# Locating a gate breakdown from source and drain currents

**Problem.** A SiO₂ transistor has channel length $L$ and one conducting breakdown spot at distance $x$ from the source end of the channel. Source and drain terminals are at the same potential. Find the fraction of the breakdown current that leaves through the drain, examine its limits, and locate the spot for $L=$ 1000 nm and the readings in part (e).

**Premises and conventions.** Current flow along the channel is one-dimensional. The channel has a uniform resistance per length and total resistance $R_c$, independent of the injected current. The access resistances are $R_s$ and $R_d$. $I_s$ and $I_d$ are the parts of the breakdown current leaving through source and drain, counted positive in the same sense; no other path carries current away from the spot.

## (a) Current division

Both branches carry current from the spot to the same terminal potential, so their voltage drops are equal:

$$I_s\left(R_s+R_c\frac{x}{L}\right)=I_d\left[R_d+R_c\left(1-\frac{x}{L}\right)\right].$$

Adding $I_d(R_s+R_cx/L)$ to both sides gives

$$f\equiv\frac{I_d}{I_s+I_d}=\frac{R_s+R_c\,x/L}{R_s+R_d+R_c}.$$

## (b) Dimensional analysis

The five quantities $x,L,R_s,R_d,R_c$ contain two independent dimensions, length and resistance. Three groups remain:

$$\xi=\frac{x}{L},\qquad a=\frac{R_s}{R_c},\qquad b=\frac{R_d}{R_c},\qquad f=\frac{a+\xi}{1+a+b}.$$

For $s=a+b>0$, define $\rho=a/s$, the source's share of the access resistance. Then

$$f=\frac{\xi+s\rho}{1+s}=\xi+\frac{s(\rho-\xi)}{1+s}.$$

Thus $f$ is a weighted mean of the position $\xi$ and the access ratio $\rho$.

## (c) Small and large regimes

**Total access resistance, at fixed $\rho$ and $\xi$.** Expanding $1/(1+s)$ gives

$$f=\xi+s(\rho-\xi)-s^2(\rho-\xi)+\dots\quad(s\ll1),$$

$$f=\rho+\frac{\xi-\rho}{s}-\frac{\xi-\rho}{s^2}+\dots\quad(s\gg1).$$

The first limit is $f=x/L$. In the second, position survives only in the correction. Since $\partial f/\partial\xi=1/(1+s)$, an error $\delta f$ in the reading becomes a position error $L(1+s)\,\delta f$. Large $R_c$ at fixed $R_s,R_d$ is the first regime, small $R_c$ the second.

Compared with the line $f=x/L$ for $s=0$, the lines for $s=1$ and $s=9$ are progressively flatter; all three are plotted against position at an assumed fixed $\rho=$ 0.400. They cross at $x/L=\rho$, where $f$ does not depend on $s$. To the left of the crossing access resistance raises $f$, to the right it lowers it.

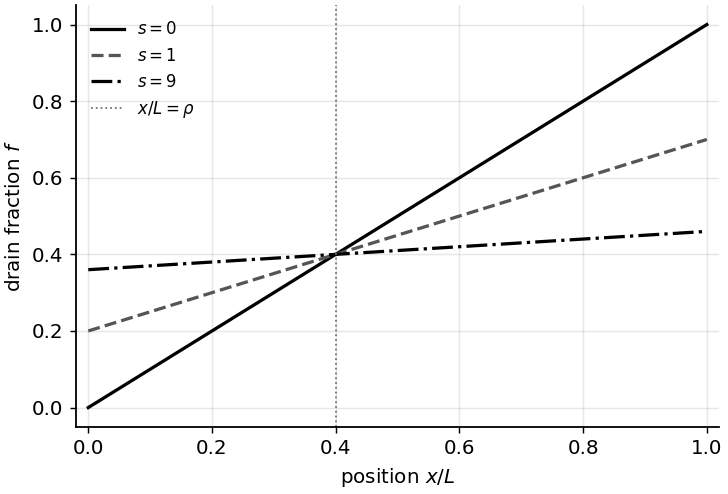

**One access resistance, with the other groups fixed.**

| Regime | Limit and leading correction |
|---|---|
| $a\to0$ | $f\simeq\dfrac{\xi}{1+b}+a\,\dfrac{1+b-\xi}{(1+b)^2}$ |
| $a\to\infty$ | $f\simeq1-\dfrac{1+b-\xi}{a}$ |
| $b\to0$ | $f\simeq\dfrac{a+\xi}{1+a}-b\,\dfrac{a+\xi}{(1+a)^2}$ |
| $b\to\infty$ | $f\simeq0+\dfrac{a+\xi}{b}$ |

**Position.** Near the source, $f=(a+\xi)/(1+s)$ starts from the floor $a/(1+s)$. Near the drain, $1-f=(b+1-\xi)/(1+s)$ has the floor $b/(1+s)$.

**Channel length.** Let $r=R_c/L$ be fixed and $L_*=(R_s+R_d)/r$, so $s=L_*/L$. Reading the position as $x_0=fL$ gives the bias

$$x_0-x=\frac{L\,L_*}{L+L_*}(\rho-\xi).$$

For $L\gg L_*$ at fixed $\xi$ it tends to the length $L_*(\rho-\xi)$, independent of $L$. For $L\ll L_*$ it tends to $L(\rho-\xi)$.

## (d) Crossovers

- At $s=1$, that is $R_s+R_d=R_c$ or $L=L_*$, $f$ lies midway between $\xi$ and $\rho$.
- As $a$ grows, $1-f$ falls to half its $a=0$ value at $a=1+b$.
- As $b$ grows, $f$ falls to half its $b=0$ value at $b=1+a$.
- $f$ is twice its source-end floor at $x=aL$, if $a<1$; $1-f$ is twice its drain-end floor at $L-x=bL$, if $b<1$.

## (e) Numbers

The given readings are $I_s=$ 7 × 10⁻⁷ A and $I_d=$ 3 × 10⁻⁷ A. Hence $f=$ 0.300, and with vanishing access resistance

$$x_0=L\,\frac{I_d}{I_s+I_d},$$

which is **300 nm from the source**.

To test the neglect, take a model with assumed $R_c=$ 10000 Ω, $R_s=$ 40 Ω and $R_d=$ 60 Ω. Then $s=$ 0.0100 and $\rho=$ 0.400. Inverting the result of (b),

$$x=L\,[(1+s)f-a],$$

gives 299.0 nm, a bias $x_0-x$ of 1 nm.

The bias is linear in $\xi$, so its largest magnitude occurs at a channel end: $L\max(a,b)/(1+s)$, here 5.94 nm. This is below a required position tolerance of 10 nm, so the access resistance may be neglected for every position in this model.

The crossover length is $L_*=$ 10 nm. The end crossovers lie 4 nm from the source and 6 nm from the drain.

Scaling both access resistances together, with $\xi$ and $\rho$ held at the model's values, gives:

| $s$ | Full $f$ | Approximation through first correction |
|---|---|---|
| 0.0100 | 0.30000 | 0.30001 (small $s$) |
| 1 | 0.34950 | crossover |
| 100 | 0.39900 | 0.39899 (large $s$) |